# Maximum yield of a reactive intermediate in a heated feed

## Premises

**Student:** A feed gas A enters a hot zone and decomposes to an intermediate I, which is then lost to the wall as a species P. The claim is that the yield of I passes through a single maximum whose height is fixed by the ratio of two rate constants. I don't see how the flow speed and the strength of the feed can drop out of that. What are we assuming?

**Lecturer:** We use five premises, with $n_i$ denoting the number density of species $i$.

1. The hot zone is a tube of radius $R$ and cross-section $S=\pi R^2$ that begins at $z=0$. The gas in it is ideal, its temperature $T$ and pressure $p$ are uniform, and the state is steady.
2. The flow is plug flow. The speed $u(z)$ and the composition are uniform over each cross-section, and molecules are carried along the tube without axial diffusion.
3. At $z=0$ the gas has speed $u_0$ and consists of A, at mole fraction $x_0$, in an inert carrier. It contains no I.
4. A decomposes irreversibly in the gas, $\mathrm{A\to I+B}$, at the rate $k_1n_A$ per unit volume, where $k_1>0$ is constant at the given $T$ and $p$. A has no other reaction, and the by-product B is inert.
5. The molecules of I have a Maxwell velocity distribution at $T$, and each collision with the wall removes one with a constant probability $\gamma$, where $0<\gamma\le 1$. A removed molecule is counted as P and returns nothing to the gas. I has no other loss.

In the model that we shall evaluate at the end, A stands for $\mathrm{SiH_2Cl_2}$, I for $\mathrm{SiCl_2}$, B for $\mathrm{H_2}$, and P for whatever is bound to the surface.

**Student:** Premise 5 describes a surface process, with a rate per unit area. You can't just hand it a first-order constant as though it took place in the volume.

**Lecturer:** We can derive the constant. Let $m$ be the mass of I, $k_B$ the Boltzmann constant and $v$ the velocity component towards the wall. The number of molecules striking unit area in unit time is the density times the integral of $v$ over the approaching half of the Maxwell distribution:

$$
n_I\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{n_I\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
$$

Here $\bar v$ is the mean speed. The flux that is removed is therefore $J=\gamma n_I\bar v/4$. A slice of length $dz$ has wall area $2\pi R\,dz$ and volume $\pi R^2\,dz$, and by premise 2 the density at the wall equals the density throughout the slice. The loss per unit volume is then

$$
\frac{2\pi R\,J}{\pi R^2}=k_2n_I,\qquad k_2=\frac{\gamma\bar v}{2R}. \tag{1}
$$

The loss is first order in I, and its constant contains the radius of the tube.

## From the flowing gas to rate equations

**Student:** There is another difficulty. The decomposition makes two molecules out of one, so at fixed pressure and temperature the gas expands. The densities then change by dilution as well as by reaction, and the rate equations of a closed vessel can't hold for them.

**Lecturer:** That is the reason to follow flows in place of densities. Let $F_i=n_iuS$ be the number of molecules of species $i$ that cross a section in unit time. In the steady state, the change in flow across a slice equals the net production inside it:

$$
\frac{dF_A}{dz}=-k_1n_AS=-\frac{k_1F_A}{u},\qquad
\frac{dF_I}{dz}=(k_1n_A-k_2n_I)S=\frac{k_1F_A-k_2F_I}{u}.
$$

Now define the travel time from the entrance,

$$
t(z)=\int_0^z\frac{dz'}{u(z')},
$$

so that $d/dt=u\,d/dz$. Multiplying each balance by $u$ removes the speed from it, whatever the expansion has done to $u(z)$.

Divide the flows by the feed $F_0=F_A(0)$. Write $a=F_A/F_0$ for the fraction still unreacted, $y=F_I/F_0$ for the fraction travelling as I, and $w$ for the fraction that the wall has taken up between the entrance and the section considered. By *yield* we shall mean $y$: molecules of I passing per molecule of A fed. The balances become

$$
\frac{da}{dt}=-k_1a,\qquad \frac{dy}{dt}=k_1a-k_2y,\qquad \frac{dw}{dt}=k_2y, \tag{2}
$$

with $a(0)=1$ and $y(0)=w(0)=0$. The three right-hand sides add to zero, so $a+y+w=1$ at every $t$.

**Student:** So the speed has gone into the definition of $t$, and the feed strength has cancelled because the equations are linear.

**Lecturer:** Yes. Neither $u_0$ nor $x_0$ appears in (2) or in its initial values, so neither can affect the function $y(t)$. Both return when we convert a time into a position.

## Solving the equations

**Lecturer:** The first of equations (2) gives $a=e^{-k_1t}$. Inserting this in the second gives

$$
\frac{dy}{dt}+k_2y=k_1e^{-k_1t}.
$$

Multiply by the integrating factor $e^{k_2t}$, which turns the left side into a single derivative:

$$
\frac{d}{dt}\left(e^{k_2t}y\right)=k_1e^{(k_2-k_1)t}.
$$

Integrate from $0$ to $t$. The lower limit contributes nothing on the left, because the feed contains no I. After multiplying back by $e^{-k_2t}$ we have

$$
y(t)=\int_0^t k_1e^{-k_1s}\,e^{-k_2(t-s)}\,ds. \tag{3}
$$

In this integral $k_1e^{-k_1s}\,ds$ is the fraction of the feed converted to I between $s$ and $s+ds$, and $e^{-k_2(t-s)}$ is the share of it that survives until $t$. For $k_1\ne k_2$ the integration gives

$$
y(t)=k_1e^{-k_2t}\,\frac{e^{(k_2-k_1)t}-1}{k_2-k_1}
=\frac{k_1}{k_2-k_1}\left(e^{-k_1t}-e^{-k_2t}\right). \tag{4}
$$

**Student:** That prefactor is negative when $k_1>k_2$. Haven't you silently assumed that the second step is the faster one?

**Lecturer:** No, because the bracket changes sign together with the prefactor. If $k_1>k_2$, then $e^{-k_1t}<e^{-k_2t}$ for $t>0$, and the product of the two negative factors is positive. You can also read it from (3), whose integrand is positive for either ordering. Thus $y$ starts at zero, is positive for all $t>0$, and by (4) returns to zero as $t\to\infty$. We keep $k_1\ne k_2$ for now and treat equal constants separately.

## The time of the peak

**Lecturer:** Differentiate (4):

$$
\frac{dy}{dt}=\frac{k_1}{k_2-k_1}\left(k_2e^{-k_2t}-k_1e^{-k_1t}\right). \tag{5}
$$

The slope vanishes at a time $t^*$ for which

$$
k_1e^{-k_1t^*}=k_2e^{-k_2t^*}. \tag{6}
$$

Rearranged, this reads $e^{(k_1-k_2)t^*}=k_1/k_2$, and taking the logarithm gives

$$
\boxed{t^*=\frac{\ln(k_1/k_2)}{k_1-k_2}} \tag{7}
$$

The numerator and the denominator have the same sign, so $t^*$ is positive.

**Student:** A zero slope could be a minimum or an inflection. And even if it is a maximum, why couldn't there be a higher one further down the tube?

**Lecturer:** The function $e^{(k_1-k_2)t}$ is strictly monotonic, so it takes the value $k_1/k_2$ once, and the slope has no other zero. To classify this one, differentiate the middle equation of (2):

$$
\frac{d^2y}{dt^2}=-k_1^2a-k_2\frac{dy}{dt}.
$$

At $t^*$ the last term vanishes and the curvature is $-k_1^2a(t^*)$, which is negative. The slope is continuous, starts at the positive value $k_1$, and changes sign at its single zero. Hence $y$ rises throughout $0<t<t^*$ and falls throughout $t>t^*$, and $t^*$ is the global maximum.

**Student:** I would still have expected the peak at the decomposition time $1/k_1$. Why should the wall have a say in when it comes?

**Lecturer:** By (2), the peak comes when the loss $k_2y$ has caught up with the supply $k_1a$, and that condition contains both constants. To compare $t^*$ with your guess, write (7) as an integral:

$$
t^*=\int_0^1\frac{d\lambda}{\lambda k_1+(1-\lambda)k_2}. \tag{8}
$$

The antiderivative is the logarithm of the denominator divided by $k_1-k_2$, which reproduces (7). The denominator lies between $k_1$ and $k_2$, so $t^*$ lies between $1/k_1$ and $1/k_2$. Raising either constant raises the denominator and brings the peak earlier.

If instead $k_2\to0$ at fixed $k_1$, (7) grows without bound. In that limit (4) becomes $y=1-e^{-k_1t}$, which keeps rising past $1/k_1$ and has no peak at any finite time.

## The height of the peak

**Lecturer:** Call the maximum yield $Y=y(t^*)$. Supply and loss balance at the peak, so

$$
k_2Y=k_1a(t^*)=k_1e^{-k_1t^*}.
$$

By (6) the right side equals $k_2e^{-k_2t^*}$. Dividing by $k_2$ leaves

$$
Y=e^{-k_2t^*}. \tag{9}
$$

From (7), the exponent is $-k_2t^*=\dfrac{k_2}{k_2-k_1}\ln\dfrac{k_1}{k_2}$, and therefore

$$
\boxed{Y=\left(\frac{k_1}{k_2}\right)^{k_2/(k_2-k_1)}} \tag{10}
$$

**Student:** I distrust (9). It is what would survive if all the A had turned into I at the entrance and had been decaying ever since. But some A is still unreacted at $t^*$.

**Lecturer:** The curves $y(t)$ and $e^{-k_2t}$ are different, and (9) says that they cross at the peak. Subtract one from the other, using (4), and compare with (5):

$$
e^{-k_2t}-y(t)=\frac{k_2e^{-k_2t}-k_1e^{-k_1t}}{k_2-k_1}=\frac{1}{k_1}\frac{dy}{dt}.
$$

While $y$ is rising it lies below your instant-conversion curve, and while it is falling it lies above it. Where the slope is zero the two agree, which proves (9) by a second route.

**Student:** Then here is another worry. Formula (7) is unchanged when I exchange $k_1$ and $k_2$, but (10) is not. Can the time be symmetric when the height isn't?

**Lecturer:** It can, because by (4) the quotient $y/k_1$ is symmetric in the two constants. Exchanging them multiplies the whole curve by $k_2/k_1$, and a constant factor changes the height of a maximum without moving it.

To put this compactly, introduce the ratio $r=k_2/k_1$. Dividing the top and bottom of the exponent in (10) by $k_1$, and rewriting (7) in the same way, gives

$$
Y(r)=r^{\,r/(1-r)},\qquad k_1t^*=\frac{\ln r}{r-1}. \tag{11}
$$

The exchange replaces $r$ by $1/r$, and $Y(1/r)=r^{1/(1-r)}=rY(r)$, which is the factor just found. Equation (11) also proves the claim you began with: the height depends on the rate constants through their ratio. Doubling both halves $t^*$ and leaves $Y$ unchanged.

The rest of the composition at the peak follows from $k_1a=k_2y$ and from $a+y+w=1$:

$$
a^*=rY,\qquad w^*=1-(1+r)Y. \tag{12}
$$

## Equal rate constants

**Student:** At $k_1=k_2$, (7) is zero divided by zero, and (10) is one raised to an infinite power. One to any power is one, so your formula seems to promise complete conversion to I.

**Lecturer:** The base approaches one while the exponent diverges, so the limit has to be worked out. First solve the equal case directly. Equation (3) was obtained without dividing by $k_2-k_1$, and with $k_1=k_2=k$ its integrand is $ke^{-kt}$, independent of $s$. Hence

$$
y=kt\,e^{-kt},\qquad \frac{dy}{dt}=k(1-kt)\,e^{-kt}.
$$

The slope changes from positive to negative at $kt=1$, so

$$
t^*=\frac1k,\qquad Y=\frac1e. \tag{13}
$$

Now approach the same point from the general formulas. The integral (8) is continuous in the two constants and equals $1/k$ when they coincide. For the height, set $r=1+\varepsilon$ in (11) and use $\ln(1+\varepsilon)=\varepsilon-\varepsilon^2/2+O(\varepsilon^3)$:

$$
\ln Y=-\frac{(1+\varepsilon)\ln(1+\varepsilon)}{\varepsilon}=-1-\frac{\varepsilon}{2}+O(\varepsilon^2). \tag{14}
$$

So $Y\to1/e$ from either side, in agreement with (13). At this peak (12) gives $a^*=1/e$ and $w^*=1-2/e$: as much A remains as there is I, and the wall has taken the rest.

## What raises the maximum

**Student:** A slower loss should give a higher peak. But in (11) the ratio sits in both the base and the exponent, so I can't see that it does for every $r$.

**Lecturer:** Differentiate $\ln Y=r\ln r/(1-r)$ by the quotient rule:

$$
\frac{d\ln Y}{dr}=\frac{(\ln r+1)(1-r)+r\ln r}{(1-r)^2}=\frac{\ln r-(r-1)}{(1-r)^2}. \tag{15}
$$

The logarithm is strictly concave, so it lies below its tangent at $r=1$, which means $\ln r<r-1$ for $r\ne1$. The derivative is therefore negative there, and at $r=1$ it equals $-1/2$ by (14). Thus $Y$ falls strictly as $r$ rises, and it exceeds $1/e$ if and only if $k_1>k_2$.

For the two ends of the range, note that $r\ln r\to0$ as $r\to0$, so $Y\to1$. As $r\to\infty$, the quantity $\ln(rY)=\ln r/(1-r)$ tends to zero, so $rY\to1$ and $Y$ behaves as $k_1/k_2$. By (12), $a^*\to1$ in that limit: the peak is reached while the consumed fraction of the feed is still tending to zero.

**Student:** Heating the zone speeds up the decomposition, but it also makes the molecules strike the wall faster. Couldn't the two effects cancel?

**Lecturer:** To decide that we need a further premise about temperature. Suppose that $k_1=\nu e^{-E/k_BT}$, with a constant prefactor $\nu$ and a constant activation energy $E$, and that $\gamma$ is independent of $T$. By (1), $k_2$ is proportional to $\sqrt T$, so

$$
\frac{d\ln r}{dT}=\frac{1}{2T}-\frac{E}{k_BT^2}.
$$

This is negative when $E>k_BT/2$. Under that condition a hotter zone has a smaller $r$ and hence a higher peak, and by (8) the peak comes earlier because both constants have grown.

The radius acts through $k_2\propto1/R$. Among tubes that satisfy the five premises with the same $T$, $k_1$ and $\gamma$, a wider one has a higher peak and a later one.

## Where the peak lies in the tube

**Student:** You still owe me the expansion. I need a position in the tube, and $t^*$ is a travel time at a speed that changes along the way.

**Lecturer:** Count the molecules that pass a section, per molecule of gas fed. The carrier contributes $1-x_0$, and A contributes $x_0a$. One B has been made for each A decomposed, so B contributes $x_0(1-a)$, and I contributes $x_0y$. The sum is $1+x_0y$.

By premise 1 the total density $p/k_BT$ and the cross-section are constant, so the speed is proportional to the total flow:

$$
u=u_0(1+x_0y).
$$

The position is the integral of $u$ over the travel time. The last of equations (2) gives $\int_0^t y\,dt'=w/k_2$, so

$$
z(t)=u_0\left[t+\frac{x_0\,w(t)}{k_2}\right],\qquad
z^*=u_0\left[t^*+\frac{x_0w^*}{k_2}\right]. \tag{16}
$$

The second term is the displacement caused by the expansion. The position $z^*$ is proportional to $u_0$, so changing the flow speed moves the peak along the tube at constant height. The zone must be at least $z^*$ long for the yield to reach $Y$. In a shorter zone, $y$ is still rising at the exit.

**Student:** But the gas is most expanded just where $y$ is largest. The wall responds to the density of I, so the deposition might peak somewhere else.

**Lecturer:** The density is the total density times the mole fraction of I:

$$
n_I=\frac{p}{k_BT}\,\frac{x_0y}{1+x_0y}. \tag{17}
$$

The derivative of the last fraction with respect to $y$ is $x_0/(1+x_0y)^2$, which is positive. So $n_I$ rises and falls with $y$, and both $n_I$ and the wall flux $J=\gamma n_I\bar v/4$ have their maximum at $z^*$. The accumulated fraction $w$ keeps increasing beyond that point, since $dw/dt=k_2y$ remains positive.

## A spread of travel times

**Student:** Plug flow gives every molecule the same travel time. If I mixed gas that had been heated briefly with gas that had been heated longer, might I beat (10)?

**Lecturer:** Replace premise 2 by the following. The feed divides into streams that exchange no molecules, each obeys (2) with the same $k_1$ and $k_2$, and they are combined at the exit. Let $g(t)\,dt$ be the fraction of the feed whose travel time lies between $t$ and $t+dt$, with $g\ge0$ and unit integral. The yield of the combined flow is

$$
\bar y=\int_0^\infty g(t)\,y(t)\,dt\le Y\int_0^\infty g(t)\,dt=Y.
$$

Since $y(t)<Y$ for every $t\ne t^*$, any share of the feed that leaves at another time lowers the result. So (10) is an upper bound for all such distributions.

Take as a definite case $g=e^{-t/\tau}/\tau$, with mean travel time $\tau$. Each exponential $e^{-kt}$ in (4) averages to $1/(1+k\tau)$, so

$$
\bar y=\frac{k_1}{k_2-k_1}\left(\frac{1}{1+k_1\tau}-\frac{1}{1+k_2\tau}\right)=\frac{k_1\tau}{(1+k_1\tau)(1+k_2\tau)}.
$$

Its reciprocal is $1+r+k_2\tau+1/(k_1\tau)$. The last two terms have the fixed product $r$, so by the inequality of the arithmetic and geometric means their sum is least, $2\sqrt r$, when they are equal. The best mean time and the best yield are then

$$
\tau^*=\frac{1}{\sqrt{k_1k_2}},\qquad \bar Y=\frac{1}{(1+\sqrt r)^2}. \tag{18}
$$

## Numerical illustration: dichlorosilane in a hot tube

**Student:** Then put numbers to it, for $\mathrm{SiH_2Cl_2\to SiCl_2+H_2}$ followed by loss of $\mathrm{SiCl_2}$ to the wall. Which of them are conditions, and which are assumptions?

**Lecturer:** The conditions are a hot zone of length $L$ = 60 cm and radius 1 cm, held at 1300 K and 100 kPa. The gas enters at 1 m/s with a dichlorosilane mole fraction of 0.01, and the mass of $\mathrm{SiCl_2}$ is 99 amu. The reaction scheme is that of the five premises, with an assumed decomposition constant $k_1$ = 5 $\mathrm{s^{-1}}$ and an assumed wall-loss probability $\gamma$ = 0.0001. The results belong to this model and are not measured properties of the two molecules.

The mean speed of $\mathrm{SiCl_2}$ is 527 m/s, so (1) gives $k_2$ = 2.64 $\mathrm{s^{-1}}$ and $r$ = 0.527. Equation (7) puts the peak at $t^*$ = 0.271 s, between $1/k_1$ = 0.200 s and $1/k_2$ = 0.379 s. Equation (10) gives the maximum yield $Y$ = 0.490, which exceeds $1/e$ = 0.368, as it must for $r<1$.

By (16) the peak lies 27.2 cm into the zone, and the expansion accounts for 0.96 mm of that distance. There the density of $\mathrm{SiCl_2}$ from (17) is 2.72 × 10¹⁶ $\mathrm{cm^{-3}}$, and the wall takes up 3.58 × 10¹⁶ molecules per square centimetre per second.

**Student:** A maximum at one point doesn't tell me how closely I have to find it, or what is left at the exit.

**Lecturer:** Solve (4) numerically for the two times at which $y$ is 0.9 of $Y$, and solve (16) for the time at which $z=L$. With $a=e^{-k_1t}$ and $w=1-a-y$, the feed is divided as follows.

| Section | $z$ (cm) | $t$ (s) | $\mathrm{SiH_2Cl_2}$, $a$ | $\mathrm{SiCl_2}$, $y$ | On the wall, $w$ |
|---|---|---|---|---|---|
| Rising side | 16.4 | 0.164 | 0.441 | 0.441 | 0.118 |
| Peak | 27.2 | 0.271 | 0.258 | 0.490 | 0.252 |
| Falling side | 42.0 | 0.419 | 0.123 | 0.441 | 0.436 |
| Exit | 60 | 0.598 | 0.050 | 0.331 | 0.619 |

The yield stays above 0.9 of its maximum over a stretch of 25.6 cm, which extends further downstream of the peak than upstream.

**Student:** So this zone is too long if I want the most $\mathrm{SiCl_2}$ at its exit. What is the best I can do by changing the flow?

**Lecturer:** With the exponential spread of travel times, (18) gives a best yield of 0.336, at a mean time of 0.275 s. With plug flow, you move the peak to the exit by multiplying the inlet speed by $L/z^*$, which makes it 2.21 m/s. The exit yield of $\mathrm{SiCl_2}$ then rises from 0.331 to the maximum of 0.490.

Plug flow gives a higher maximum yield than the exponential spread of travel times at every ratio $r=k_2/k_1$, as you can see from the plot of $Y$ from (11) and $\bar Y$ from (18), each taken at its own best time. Both curves fall as $r$ rises, and the plug-flow curve passes through $1/e$ at $r=1$. The vertical line marks our model, $r$ = 0.527, where the two yields are 0.490 and 0.336.

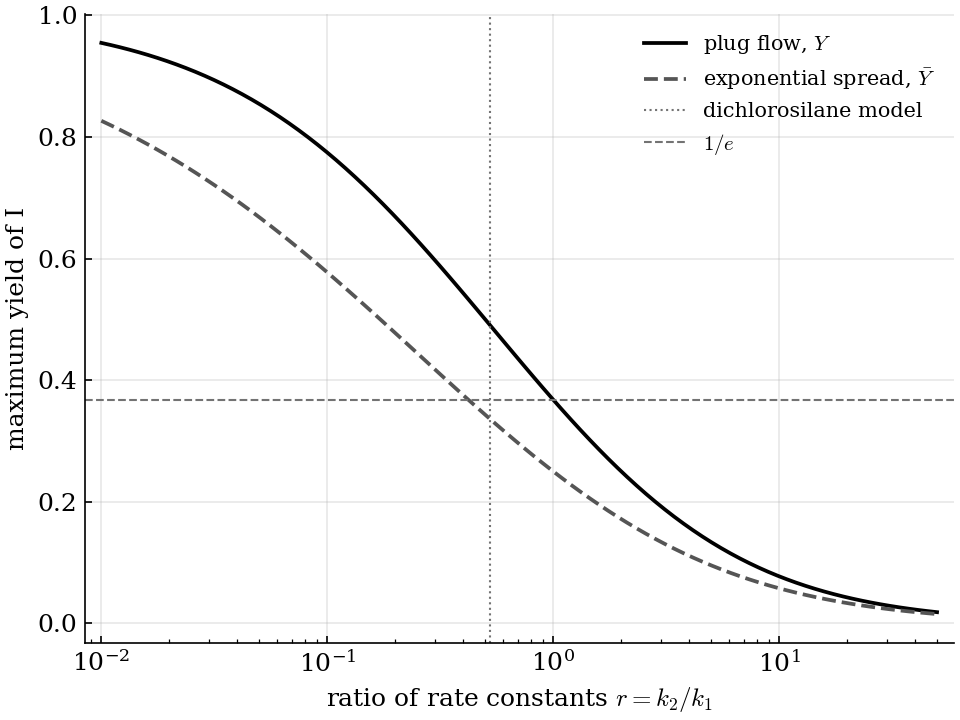

